I want three numbers for a long silicon trench etched by alternating polymer deposition and high-bias steps: the ion angular spread $\sigma$, the polymer load $q$, and the aspect ratio $A_*$ at which etching stops at the floor centre. My data are the times $t_i$ from bias-on until the polymer there has cleared. They are made for this exercise and rounded to 0.01 s.

\begin{center}
\begin{tabular}{cc}
aspect ratio & clearing time\\
$A_1=20$ & $t_1=2.21$ s\\
$A_2=80$ & $t_2=6.19$ s
\end{tabular}
\end{center}

Each time has an independent standard error of 0.05 s. The bias step lasts $t_e=10$ s. I take $A_i$ and $t_e$ as exact.

\textbf{Model.} $A$ is depth, measured from the mask top, over width, and is fixed within a cycle. Ions fly straight, and those that hit a sidewall are lost. Their projected angle $\theta$ (in radians, across the trench) is Gaussian with standard deviation $\sigma$. For small angles the floor centre accepts $|\theta|<A^{-1}/2$, so it receives the fraction
\begin{equation}
F(A)=\int_{-A^{-1}/2}^{A^{-1}/2}\frac{e^{-\theta^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}\,d\theta=\operatorname{erf}x,\qquad x=\frac{1}{2\sqrt2\,\sigma A}
\end{equation}
of the open-surface flux. Deposition at rate $D$ for a time $t_d$ leaves a thickness $Dt_d$ at any depth. Ions alone remove it, at rate $S_0F$. With $q=Dt_d/(S_0t_e)$,
\begin{equation}
t_i=\frac{q\,t_e}{\operatorname{erf}x_i}.
\end{equation}

\textbf{Inversion.} The ratio of the two times eliminates $q$:
\begin{equation}
\frac{t_2}{t_1}=\frac{\operatorname{erf}(rx_2)}{\operatorname{erf}x_2},\qquad r=\frac{A_2}{A_1}.
\end{equation}
To see whether the root is unique, I define
\begin{equation}
g(x)=\frac{d\ln\operatorname{erf}x}{d\ln x}=\frac{2x\,e^{-x^2}}{\sqrt\pi\,\operatorname{erf}x},\qquad \frac1{g(x)}=\int_0^1e^{x^2(1-v^2)}\,dv .
\end{equation}
The integral grows with $x$, so $g$ falls. Since $r>1$, the right side of the ratio equation therefore falls steadily from $r$ to unity as $x_2$ runs from 0 to infinity. The measured ratio, 2.80, lies between these limits, so there is one root, $x_2=0.294$. Then
\begin{equation}
\sigma=\frac{1}{2\sqrt2\,x_2A_2}=0.0150\ \text{rad},\qquad q=\frac{t_2\operatorname{erf}x_2}{t_e}=0.200.
\end{equation}

Etching stops when clearing takes the whole bias step, $F(A_*)=q$. As $q<1$,
\begin{equation}
A_*=\frac{1}{2\sqrt2\,\sigma\,\operatorname{erf}^{-1}(q)}=131.6.
\end{equation}
Beyond $A_*$, $F<q$ and polymer remains when the step ends.

Aspect ratio $A$ is varied in this plot of the clearing time $q\,t_e/F(A)$, with $\sigma=0.0150$ rad, $q=0.200$ and $t_e=10$ s held fixed. The curve passes through both data points, as it must with two parameters found from two times. It steepens from a nearly flat start and meets the bias time at $A_*=131.6$, beyond the deeper of the two measurements.

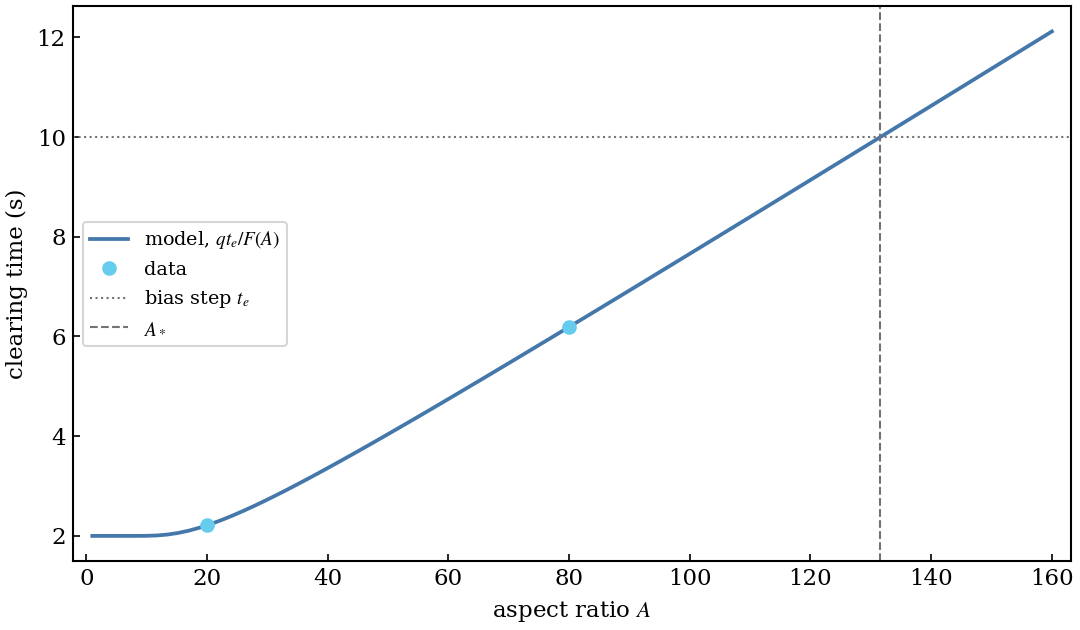

\textbf{Errors.} Let $g_i=g(x_i)$ and $g_*=g(\operatorname{erf}^{-1}(q))$. To first order, $\delta\ln t_i=\delta\ln q+g_i\,\delta\ln\sigma$, which I invert:
\begin{equation}
\delta\ln\sigma=\frac{\delta\ln t_2-\delta\ln t_1}{g_2-g_1},\qquad
\delta\ln q=\frac{g_2\,\delta\ln t_1-g_1\,\delta\ln t_2}{g_2-g_1}.
\end{equation}
Differentiating $F(A_*)=q$ gives
\begin{equation}
\delta\ln A_*=-\delta\ln\sigma-\frac{\delta\ln q}{g_*}=c_1\,\delta\ln t_1+c_2\,\delta\ln t_2,
\end{equation}
\begin{equation}
c_1=\frac{1-g_2/g_*}{g_2-g_1}=0.0625,\qquad c_2=-\frac{1-g_1/g_*}{g_2-g_1}=-1.08.
\end{equation}
Adding the independent contributions in quadrature, I get
\begin{equation}
\sigma=0.0150\pm0.0006\ \text{rad},\quad q=0.200\pm0.007,\quad A_*=131.6\pm1.2.
\end{equation}

The relative error is 0.89 percent for $A_*$ and 4.2 percent for $\sigma$. An error in either time moves $\sigma$ and $q$ in opposite directions, and the two shifts partly cancel in $A_*$.